# Multiphoton transition probabilities and the permanent

The probability that $n$ identical photons pass from one occupation pattern to another in a lossless linear network is fixed by the permanent of a matrix of single-photon amplitudes. Route 1 derives this from the algebra of creation operators. Route 2 derives it from a symmetrised wavefunction, without field operators.

## Conventions and result

The network is an array of $m$ coupled waveguides with one transverse mode each. The amplitudes $A_j$ of a single photon in the guides obey

$$\mathrm{i}\frac{dA_j}{dz}=\sum_k C_{jk}A_k ,\qquad U=\exp(-\mathrm{i}CL), \tag{1}$$

where $C$ is a constant Hermitian matrix and $L$ is the length of the array. Thus $U_{ji}$ is the amplitude to enter guide $i$ and leave guide $j$: columns are inputs and rows are outputs. By the spectral theorem every unitary matrix can be written in this form, so the results hold for any unitary $U$.

Each photon also has an internal state, made up of its polarisation and wave packet. We take the array to act in the same way on all internal states and to leave them unchanged. Photons are *identical* if they share one internal state and *fully distinguishable* if their internal states are mutually orthogonal. The detectors count the photons in each guide and do not resolve the internal state.

The input occupations are $s=(s_1,\dots,s_m)$ and the output occupations are $t=(t_1,\dots,t_m)$, each summing to $n$. We abbreviate $s!=\prod_i s_i!$ and $t!=\prod_j t_j!$. The ordered list $p=(p_1,\dots,p_n)$ names guide $i$ a total of $s_i$ times, and the list $q$ is built from $t$ in the same way. Define the $n\times n$ matrices

$$M_{kl}=U_{q_kp_l},\qquad B_{kl}=|M_{kl}|^2 .$$

So $M$ is $U$ with column $i$ taken $s_i$ times and row $j$ taken $t_j$ times. For example, $s=(2,0,0)$ and $t=(1,0,1)$ give $p=(1,1)$, $q=(1,3)$ and

$$M=\begin{pmatrix}U_{11}&U_{11}\\U_{31}&U_{31}\end{pmatrix}.$$

The permanent is a sum over all $n!$ permutations $\sigma$ of $1,\dots,n$:

$$\operatorname{Perm}M=\sum_\sigma\prod_{k=1}^n M_{k\sigma(k)} .$$

Replacing $\sigma$ by its inverse shows that transposition leaves it unchanged. The two results to be proved, for identical and for fully distinguishable photons, are

$$P_{\rm id}(t|s)=\frac{|\operatorname{Perm}M|^2}{s!\,t!}, \tag{2}$$

$$P_{\rm dist}(t|s)=\frac{\operatorname{Perm}B}{t!}. \tag{3}$$

Equation (3) covers one photon per input guide. It also covers several photons in one input guide, provided their internal states too are orthogonal.

## Route 1: operator algebra

### Fock states

For identical photons we suppress the internal state and use operators with $[a_i,a_j^\dagger]=\delta_{ij}$, $[a_i,a_j]=0$ and $a_i|0\rangle=0$. The normalised input and output states are

$$|s\rangle=\frac{a_{p_1}^\dagger\cdots a_{p_n}^\dagger|0\rangle}{\sqrt{s!}},\qquad |t\rangle=\frac{a_{q_1}^\dagger\cdots a_{q_n}^\dagger|0\rangle}{\sqrt{t!}} .$$

### Propagating a creation operator

The array acts through

$$W(z)=\exp(-\mathrm{i}Gz),\qquad G=\sum_{jk}C_{jk}\,a_j^\dagger a_k ,$$

which reproduces (1) on one-photon states. The commutation relations give $[G,a_i^\dagger]=\sum_j C_{ji}a_j^\dagger$. The operators $b_i^\dagger=Wa_i^\dagger W^\dagger$ therefore satisfy

$$\frac{db_i^\dagger}{dz}=-\mathrm{i}\sum_j C_{ji}\,b_j^\dagger ,\qquad b_i^\dagger(0)=a_i^\dagger .$$

This linear system is solved by the matrix exponential, and at $z=L$

$$b_i^\dagger=\sum_j U_{ji}\,a_j^\dagger . \tag{4}$$

Since $G|0\rangle=0$, the vacuum is unchanged by $W$. Inserting $W^\dagger W=1$ between the creation operators of $|s\rangle$ gives

$$\langle t|W|s\rangle=\frac{V}{\sqrt{s!\,t!}},\qquad V=\langle0|a_{q_n}\cdots a_{q_1}\,b_{p_1}^\dagger\cdots b_{p_n}^\dagger|0\rangle .$$

### A recursion for the vacuum expectation value

By (4), the commutator of an annihilation operator in $V$ with a creation operator in $V$ is a number:

$$[a_{q_k},b_{p_l}^\dagger]=U_{q_kp_l}=M_{kl}.$$

Move $a_{q_1}$ to the right until it annihilates the vacuum. Each creation operator that it passes leaves one term, in which that operator is replaced by the commutator:

$$a_{q_1}\,b_{p_1}^\dagger\cdots b_{p_n}^\dagger|0\rangle=\sum_{l=1}^n M_{1l}\prod_{r\ne l}b_{p_r}^\dagger|0\rangle .$$

Each term leads to an expectation value of the same form with $n-1$ photons. Write $M^{(l)}$ for $M$ with row $1$ and column $l$ deleted. Then

$$V(M)=\sum_{l=1}^n M_{1l}\,V\big(M^{(l)}\big), \tag{5}$$

and $V=M_{11}$ for $n=1$.

Now group the terms of the permanent by the value $l=\sigma(1)$. Each group has the common factor $M_{1l}$, and the remaining factors sum to $\operatorname{Perm}M^{(l)}$. The permanent thus obeys (5) with the same starting value, and induction on $n$ gives $V=\operatorname{Perm}M$. The argument treats the positions $k$ and $l$ in the lists separately, so it holds when guides are repeated. Hence

$$\langle t|W|s\rangle=\frac{\operatorname{Perm}M}{\sqrt{s!\,t!}},$$

and the squared modulus is (2).

### Distinguishable photons

Give the operators a second index $\mu$ for an orthonormal set of internal states, with $[a_{i\mu},a_{j\nu}^\dagger]=\delta_{ij}\delta_{\mu\nu}$. Equation (4) holds for each $\mu$ separately. Let photon $l$ have internal state $\mu=l$. The input $\prod_l a_{p_l,l}^\dagger|0\rangle$ is normalised as it stands, because its $n$ operators belong to different modes even where guides coincide.

The output is a superposition of the orthonormal states $\prod_l a_{j_l,l}^\dagger|0\rangle$, one for each list $(j_1,\dots,j_n)$ of exit guides. The matrix of commutators is now diagonal, so the recursion leaves the single product $\prod_l U_{j_lp_l}$ as the amplitude of such a state.

The detectors report $t$ for every list with these occupations, and the probabilities of orthogonal states add. Each such list equals $(q_{\sigma(1)},\dots,q_{\sigma(n)})$ for $t!$ permutations $\sigma$, since exchanging equal entries of $q$ changes nothing. Therefore

$$P_{\rm dist}=\frac1{t!}\sum_\sigma\prod_l|U_{q_{\sigma(l)}p_l}|^2=\frac{\operatorname{Perm}B^{\mathsf T}}{t!},$$

which is (3).

## Route 2: the symmetrised wavefunction

### Initial state

A one-photon state is now a vector $|i,\phi\rangle=|i\rangle\otimes|\phi\rangle$, with a guide label and a normalised internal state. An $n$-photon state is a vector in the $n$-fold tensor product that is symmetric under exchange of the factors. For photons prepared in guides $p_l$ with internal states $\phi_l$, it is

$$\Psi_0=\frac1{\sqrt{n!\,N}}\sum_\sigma\bigotimes_{k=1}^n\big|p_{\sigma(k)},\phi_{\sigma(k)}\big\rangle .$$

We allow arbitrary overlaps $S_{kl}=\langle\phi_k|\phi_l\rangle$. The squared norm of $\Psi_0$ is a double sum over a permutation $\sigma$ from the ket and a permutation $\tau$ from the bra. Relabelling $l=\tau(k)$ shows that each term depends on the pair through $\rho=\sigma\tau^{-1}$. Each $\rho$ occurs $n!$ times, so unit norm requires

$$N=\sum_\rho\prod_l\delta_{p_l,p_{\rho(l)}}\,S_{l\rho(l)} . \tag{6}$$

The Kronecker deltas select the $s!$ permutations that exchange photons within the same input guide.

### Propagation

For non-interacting photons the generator is a sum of one-photon generators:

$$\mathrm{i}\frac{d\Psi}{dz}=\sum_{k=1}^nC^{(k)}\Psi ,$$

where $C^{(k)}$ acts on the guide label of factor $k$. These terms commute, so the exponential factorises and $\Psi(L)=U^{\otimes n}\Psi_0$. Project factor $k$ onto guide $j_k$ for every $k$. What remains is a vector in the internal space of the $n$ photons:

$$\Psi(j_1,\dots,j_n)=\frac1{\sqrt{n!\,N}}\sum_\sigma\Big(\prod_kU_{j_kp_{\sigma(k)}}\Big)\bigotimes_k|\phi_{\sigma(k)}\rangle . \tag{7}$$

### Detection

By the Born rule, the probability of the pattern $t$ is the sum of $\|\Psi(j_1,\dots,j_n)\|^2$ over all lists with occupations $t$. Their number is the multinomial coefficient $n!/t!$.

Reordering the list in (7) can be absorbed in a relabelling of $\sigma$, and it then amounts to a permutation of the internal tensor factors. That operation preserves the norm. All the lists therefore contribute as much as $q$ does, and $P=(n!/t!)\,\|\Psi(q)\|^2$. Taking the norm of (7) cancels the $n!$ and gives

$$P(t|s)=\frac1{N\,t!}\sum_{\sigma,\tau}\prod_kM_{k\sigma(k)}\,M^*_{k\tau(k)}\,S_{\tau(k)\sigma(k)} . \tag{8}$$

### The two limits

For identical photons every $S_{kl}$ equals $1$. Each permutation selected in (6) contributes $1$, so $N=s!$. The double sum in (8) splits into $\operatorname{Perm}M$ times its complex conjugate, which gives (2).

For fully distinguishable photons $S_{kl}=\delta_{kl}$. The identity permutation is then the sole contribution to (6), so $N=1$. In (8) the terms with $\sigma\ne\tau$ vanish, and those with $\sigma=\tau$ sum to $\operatorname{Perm}B$, which gives (3).

### Two photons with partial overlap

For two photons in different input guides, (6) gives $N=1$ for any overlap. With $\eta=|S_{12}|^2$, the four terms of (8) are

$$P=\frac{\operatorname{Perm}B+2\eta\operatorname{Re}\big(M_{11}M_{22}M_{12}^*M_{21}^*\big)}{t!}.$$

This is linear in $\eta$ and equals $P_{\rm dist}$ at $\eta=0$ and $P_{\rm id}$ at $\eta=1$. Hence

$$P=\eta\,P_{\rm id}+(1-\eta)\,P_{\rm dist}. \tag{9}$$

## What each route assumes

Both routes use the following premises:

- The network is lossless and linear, so one unitary matrix $U$ describes it for every photon number.
- $U$ is the same for all internal states and does not change them.
- The input has a definite number of photons in each guide, and each photon is prepared in a pure internal state.
- The detectors register every photon, resolve photon number and do not resolve the internal state.

**Route 1** puts Bose statistics into the commutation relations. These supply the normalisation of the Fock states and the plus sign of every term in (5). Its dynamical premise is a quadratic, number-conserving generator, which enters through (4) and the invariance of the vacuum. It takes the internal states to be either all equal or mutually orthogonal, and treats the two cases separately.

**Route 2** puts Bose statistics into the exchange symmetry of the state vector. Its dynamical premise is that the generator is a sum of one-photon terms at fixed $n$. It needs no vacuum state and no commutation relations. It places no condition on the overlaps $S_{kl}$, so (2), (3) and (9) are all cases of (8).

The parts of (2) arise at different steps in the two routes:

| Part of (2) | Route 1 | Route 2 |
|---|---|---|
| $\operatorname{Perm}M$ | pairings of annihilation with creation operators | symmetrisation of the input |
| $1/s!$ | normalisation of the input Fock state | the norm (6) |
| $1/t!$ | normalisation of the output Fock state | the $n!/t!$ lists that give one count pattern |

## Two photons in a three-guide array

Consider a model of a silicon oxynitride array with three identical guides in a row. Neighbours couple with an assumed constant $\kappa$ = 0.5 mm$^{-1}$, and the outer guides have no direct coupling. The numbers below belong to this model. The common propagation constant contributes an overall phase and is dropped, so $C=\kappa K$ with

$$K=\begin{pmatrix}0&1&0\\1&0&1\\0&1&0\end{pmatrix}.$$

Because $K\,(K^2-2)=0$, the exponential series sums to

$$U=1-\frac{\mathrm{i}\sin\theta}{\sqrt2}K+\frac{\cos\theta-1}{2}K^2=\begin{pmatrix}u&g&v\\g&\cos\theta&g\\v&g&u\end{pmatrix},$$

where $\theta=\sqrt2\,\kappa L$, $u=(\cos\theta+1)/2$, $v=(\cos\theta-1)/2$ and $g=-\mathrm{i}\sin\theta/\sqrt2$.

Send one photon into each outer guide, so that $s=(1,0,1)$ and $M$ is built from columns 1 and 3. Equations (2) and (3) give the table. The last two columns are for $L$ = 2 mm, where $\theta$ = 1.41. A row with two patterns gives the probability of each.

| $t$ | $\operatorname{Perm}M$ | $P_{\rm id}$ | $P_{\rm dist}$ | $P_{\rm id}$, value | $P_{\rm dist}$, value |
|---|---|---|---|---|---|
| $(2,0,0)$, $(0,0,2)$ | $uv+vu$ | $\frac18\sin^4\theta$ | $\frac1{16}\sin^4\theta$ | 0.119 | 0.0595 |
| $(0,2,0)$ | $g^2+g^2$ | $\frac12\sin^4\theta$ | $\frac14\sin^4\theta$ | 0.476 | 0.238 |
| $(1,1,0)$, $(0,1,1)$ | $g(u+v)$ | $\frac12\sin^2\theta\cos^2\theta$ | $\frac14\sin^2\theta\,(1+\cos^2\theta)$ | 0.0119 | 0.250 |
| $(1,0,1)$ | $u^2+v^2$ | $\frac14(1+\cos^2\theta)^2$ | $\frac18(1+6\cos^2\theta+\cos^4\theta)$ | 0.262 | 0.143 |

Each distribution sums to $1$ over the six patterns for every $\theta$. When both photons leave by the same guide, the two rows of $M$ are equal, and so are the two terms of its permanent. Such patterns are twice as probable for identical photons as for distinguishable ones.

At $\theta=\pi/2$, which is the length $L_0=\pi/(2\sqrt2\,\kappa)$ = 2.22 mm, we have $u=-v$. The two terms of the permanent for $t=(1,1,0)$ then cancel, so $P_{\rm id}=0$ while $P_{\rm dist}=1/4$. By (9), the probability of this coincidence at $L_0$ is $(1-\eta)/4$, which is 0.0250 for an assumed squared overlap $\eta$ = 0.9.

The plot below shows the probability of $t=(1,1,0)$ against the length $L$, with $s=(1,0,1)$ and $\kappa$ = 0.5 mm$^{-1}$, for distinguishable photons, identical photons and the partial overlap $\eta$ = 0.9. At $L_0$ the distinguishable photons reach their maximum of $1/4$, just where the probability for identical photons falls to zero. With partial overlap the dip remains, but its minimum rises to 0.0250.

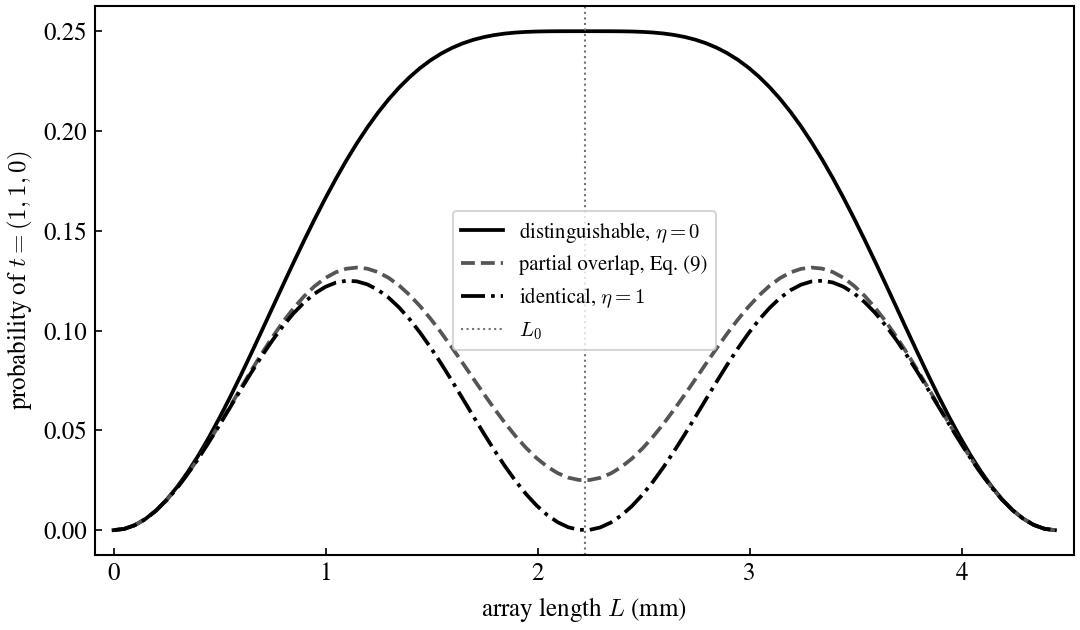

